# Coarsening rate of compound precipitates with several solutes: response to single changes

## Statement

Spherical precipitates of a compound coarsen in a matrix with several solutes. At late times their mean radius obeys $\langle R\rangle^3=Kt$, with

$$K=\frac{8\gamma V}{9\Lambda},\qquad \Lambda=\Delta C^{T}G''D^{-1}\Delta C=\Delta C^{T}M^{-1}\Delta C .$$

The matrix composition exceeds its equilibrium value by $S=s\,\Delta C$, with

$$s=\frac{(3\gamma V)^{2/3}\Lambda^{1/3}}{\Delta C^{T}G''\Delta C}\;t^{-1/3}.$$

In the dilute limit with diagonal $D$,

$$K=\frac{8\gamma V}{9R_gT\sum_i \Delta C_i^2/(C_iD_i)} .$$

**Conventions.** $C$ is the column of solute mole fractions, with the solvent eliminated. $\Delta C=C^\beta-C^e$ is the tie-line vector from the equilibrium matrix composition $C^e$ to the precipitate composition $C^\beta$. In the dilute formula $C_i$ stands for $C_i^e$. $G''$ is the Hessian of the molar Gibbs energy of the matrix at $C^e$. $D$ is the diffusion matrix, and $M=D\,G''^{-1}$ is the mobility matrix, taken as symmetric and positive definite. $\gamma$ is the interfacial energy, $V$ the molar volume per mole of atoms, $R_g$ the gas constant, and $t$ is counted from the origin of the late-time law.

**Premises.** The precipitate has fixed composition. $V$ is constant and equal in both phases, $\gamma$ is isotropic, and stress is absent. The interface is in local equilibrium, diffusion is quasi-steady, and the precipitate fraction and the supersaturation are small, so leading orders are kept.

## Question

A model wiring line consists of solvent A with dilute solutes B and C. Precipitates of the compound B₂C lie inside its grains, far from surfaces and grain boundaries. All material parameters are assumed:

| Quantity | Value |
|---|---|
| temperature $T$ | 700 K |
| interfacial energy $\gamma$ | 0.3 J/m² |
| molar volume $V$ | 7 cm³/mol |
| equilibrium fraction $C_B$ | 2 × 10⁻³ |
| equilibrium fraction $C_C$ | 10⁻³ |
| diffusivity $D_B$ | 10⁻¹⁸ m²/s |
| diffusivity $D_C$ | 4 × 10⁻¹⁸ m²/s |

The base case has no cross mobility. How does $K$ respond if one of the following changes is made, with the other parameters held?

1. $\gamma$ is halved.
2. $D_B$ is doubled.
3. $D_C$ is doubled.
4. The alloy composition is shifted so that $C_B$ doubles along the solubility curve.
5. The same shift is made until $C_B$ has tripled.
6. A cross mobility $M_{BC}=r\sqrt{M_{BB}M_{CC}}$ is introduced, with an assumed $r=$ 0.3.

## Prediction by reasoning

The compound contains no A, so to leading order in the solute fractions $\Delta C_i=\nu_i$, with $\nu_B=2/3$ and $\nu_C=1/3$. Then

$$\Lambda=x_B+x_C,\qquad x_i=\frac{R_gT\,\nu_i^2}{C_iD_i}.$$

$\Lambda$ acts as a diffusive resistance, and the two solutes contribute to it in series. Their shares are $w_i=x_i/\Lambda$. Here $w_B=$ 0.889 and $w_C=$ 0.111, so B carries the larger share.

**Change 1: down.** The interfacial energy drives the exchange between small and large precipitates. $K$ is proportional to it and halves.

**Change 2: up, by less than a factor of two.** The larger resistance is halved, while that of C remains.

**Change 3: up, by less than in change 2.** C has the smaller resistance, so easing its transport removes less of the total.

**Change 4: up.** More B in the matrix lowers the larger resistance. The solubility curve demands less C in return, which raises the smaller one.

**Change 5: down.** $C_C$ falls as $C_B^{-2}$, so $x_C$ grows as the square of the shift while $x_B$ falls as its first power. A long enough shift makes C the bottleneck.

**Change 6: up.** Both solutes must flow to a growing precipitate. With weak positive coupling, the force on B also carries C, so less force on C is needed.

## Prediction by calculation

In the base case $\Lambda=$ 1.46 × 10²⁴ J s/(mol m²) and $K=$ 0.00128 nm³/s. At $t=$ 4 × 10⁵ s the mean radius is 8.01 nm and $s=$ 2.70 × 10⁻⁴.

Let $\kappa$ be the new $K$ divided by the old one. At equal time the mean radius changes by $\kappa^{1/3}$.

| Change | Formula for $\kappa$ | $\kappa$ | Radius factor |
|---|---|---|---|
| 1. $\gamma$ halved | $1/2$ | 0.500 | 0.794 |
| 2. $D_B$ doubled | $1/(w_B/2+w_C)$ | 1.80 | 1.22 |
| 3. $D_C$ doubled | $1/(w_B+w_C/2)$ | 1.06 | 1.02 |
| 4. $C_B$ doubled | $1/(w_B/2+4w_C)$ | 1.12 | 1.04 |
| 5. $C_B$ tripled | $1/(w_B/3+9w_C)$ | 0.771 | 0.917 |
| 6. cross mobility | $(1-r^2)/(1-2r\sqrt{w_Bw_C})$ | 1.12 | 1.04 |

The signs agree with the reasoning. These values belong to the model alloy.

## Proof of the response formulas

**Diffusivities.** Multiplying $D_i$ by 2 halves $x_i$ and leaves the other term unchanged. Division by the old $\Lambda$ gives rows 2 and 3.

**Composition.** At a planar interface the compound is in equilibrium with the matrix when $\nu_B\mu_B+\nu_C\mu_C$ equals its molar Gibbs energy. With $\mu_i=\mu_i^\circ+R_gT\ln C_i$, the product $C_B^2C_C$ is constant. If $C_B$ is multiplied by $y$, then $C_C$ is multiplied by $y^{-2}$, and

$$\frac1\kappa=\frac{w_B}{y}+w_Cy^2 .$$

This function is convex for $y>0$. Its minimum lies at $y^3=w_B/(2w_C)$, where $K$ is largest. Inserting the shares turns this condition into

$$\frac{C_BD_B}{\nu_B}=\frac{C_CD_C}{\nu_C}$$

for the shifted fractions. Along the solubility curve, coarsening is therefore fastest when the products $C_iD_i$ stand in the ratio of the compound's composition. In the model this occurs at $y=$ 1.59, with $\kappa=$ 1.19.

The condition $\kappa=1$ reads $(y-1)(w_Cy^2+w_Cy-w_B)=0$. Besides $y=1$ it has the positive root

$$y_\times=\tfrac12\left(\sqrt{1+4w_B/w_C}-1\right),$$

which is 2.37 here. Doubling stays below this value and tripling passes it, so the sign of the response reverses between changes 4 and 5.

$y$ is varied along the solubility curve in the plot of $\kappa$, with no cross mobility and with the base-case shares $w_B=$ 0.889 and $w_C=$ 0.111 held fixed in the formula. From the base case at $y=1$, $\kappa$ rises to a low maximum and then falls, passing through 1 again at $y_\times$.

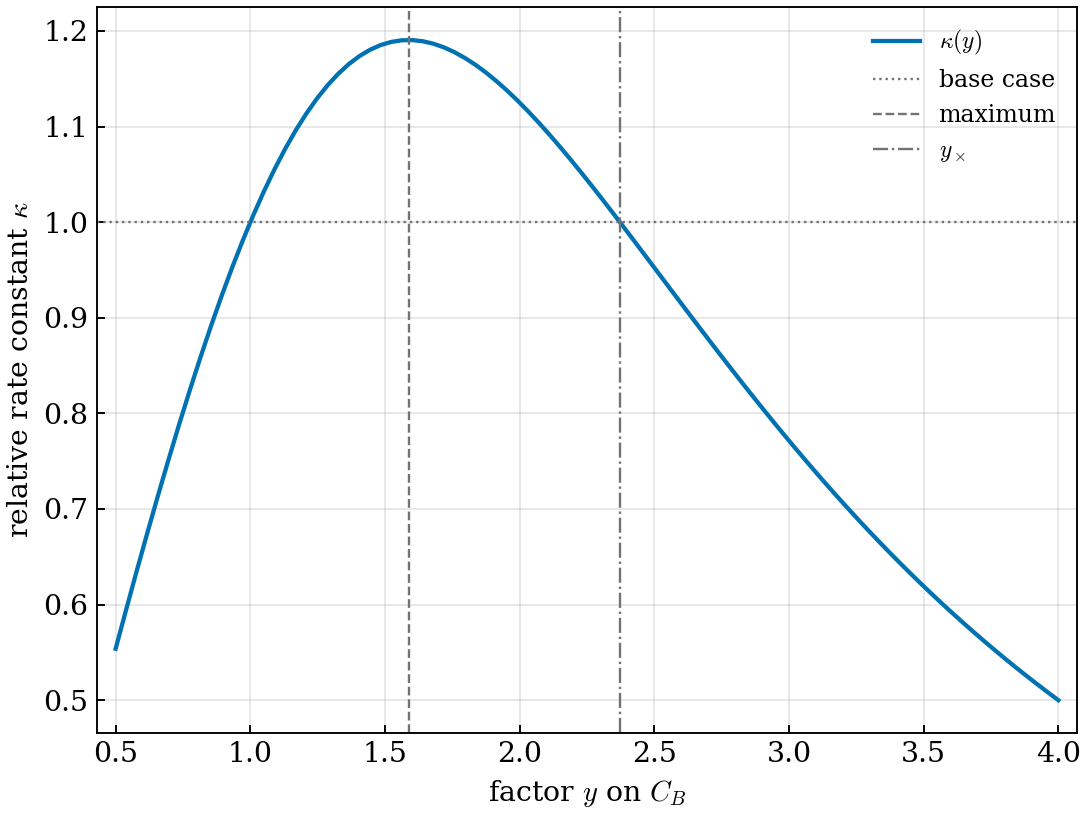

**Cross mobility.** In the dilute limit $M_{ii}=C_iD_i/(R_gT)$. These diagonal elements are held while $r$ is introduced. Inversion of the two-by-two matrix gives

$$\Lambda=\frac{x_B+x_C-2r\sqrt{x_Bx_C}}{1-r^2},\qquad |r|<1,$$

and hence row 6. $K$ is raised for $0<r<2\sqrt{w_Bw_C}$; the upper limit is 0.629 here.

For $w_B>w_C$ the maximum lies at $r=\sqrt{w_C/w_B}$, which is 0.354 here, with $\kappa=1/w_B$. At that point the second component of $M^{-1}\nu$ vanishes: the force on B alone carries both solutes in the required ratio. For larger $r$ it carries too much C, and an opposing force on C is needed.

## Proof of the coarsening law

**Step 1: interface condition.** Curvature raises the molar Gibbs energy of a precipitate of radius $R$ by $2\gamma V/R$. Equilibrium requires the tangent plane of the matrix Gibbs energy $G$, evaluated at $C^\beta$, to equal the raised value:

$$G(C)+(C^\beta-C)^T\nabla G(C)=G^\beta+\frac{2\gamma V}{R}.$$

Let $C=C^e+\delta$ at the interface. In the first-order change of the left side the two terms with $\nabla G$ cancel, which leaves

$$\Delta C^TG''\delta=\frac{2\gamma V}{R}.$$

**Step 2: diffusion.** The quasi-steady field around a sphere varies as $1/r'$ with distance $r'$ from its centre. Let the far-field composition be $C^e+S$. The gradient at the interface is then $(S-\delta)/R$, and the solute balance to leading order is

$$\Delta C\,\dot R=\frac{D(S-\delta)}{R}.$$

Thus $\delta=S-R\dot R\,D^{-1}\Delta C$.

**Step 3: growth law.** Multiplying by $\Delta C^TG''$ and using step 1 gives

$$R\dot R\,\Lambda=\Delta C^TG''S-\frac{2\gamma V}{R}.$$

Since $D=MG''$, one has $G''D^{-1}=M^{-1}$, which proves the two forms of $\Lambda$. Define the critical radius by $R^*=2\gamma V/(\Delta C^TG''S)$. Then

$$\dot R=\frac{A}{R}\left(\frac1{R^*}-\frac1R\right),\qquad A=\frac{2\gamma V}{\Lambda}.$$

**Step 4: rate constant.** Let $R^{*3}=Kt$ and $u=R/R^*$. The growth law becomes

$$t\,\frac{d(u^3)}{dt}=\frac{3A}{K}(u-1)-u^3 .$$

The ensemble is taken to have reached the self-similar state selected by Lifshitz, Slyozov and Wagner, for which the right side touches zero at its maximum. The value and the slope then vanish together:

$$\frac{3A}{K}(u-1)=u^3,\qquad \frac{3A}{K}=3u^2 .$$

These give $u=3/2$ and $K=4A/9=8\gamma V/(9\Lambda)$.

**Step 5: mean radius.** To leading order at late times the total precipitate volume is constant, so the sum of $R^2\dot R$ over all precipitates vanishes. The growth law gives $R^2\dot R=A(R/R^*-1)$, hence $\langle R\rangle=R^*$.

**Step 6: supersaturation.** Let $\varphi$ be the precipitate fraction and $\varphi_e$ its final value. To leading order the mean matrix composition equals the far field. Conservation of solute then gives

$$S=\frac{\varphi_e-\varphi}{1-\varphi}\,\Delta C,$$

so $S=s\,\Delta C$. The definition of $R^*$ now yields

$$s=\frac{2\gamma V}{(Kt)^{1/3}\,\Delta C^TG''\Delta C},$$

and inserting $K$ gives the stated formula.

**Step 7: dilute limit.** For an ideal solution $G''_{ij}=R_gT(\delta_{ij}/C_i+1/C_A)$, where $\delta_{ij}$ is the Kronecker symbol. As the solute fractions tend to zero, the diagonal terms $R_gT/C_i$ dominate. With diagonal $D$, $\Lambda$ becomes $R_gT\sum_i\Delta C_i^2/(C_iD_i)$.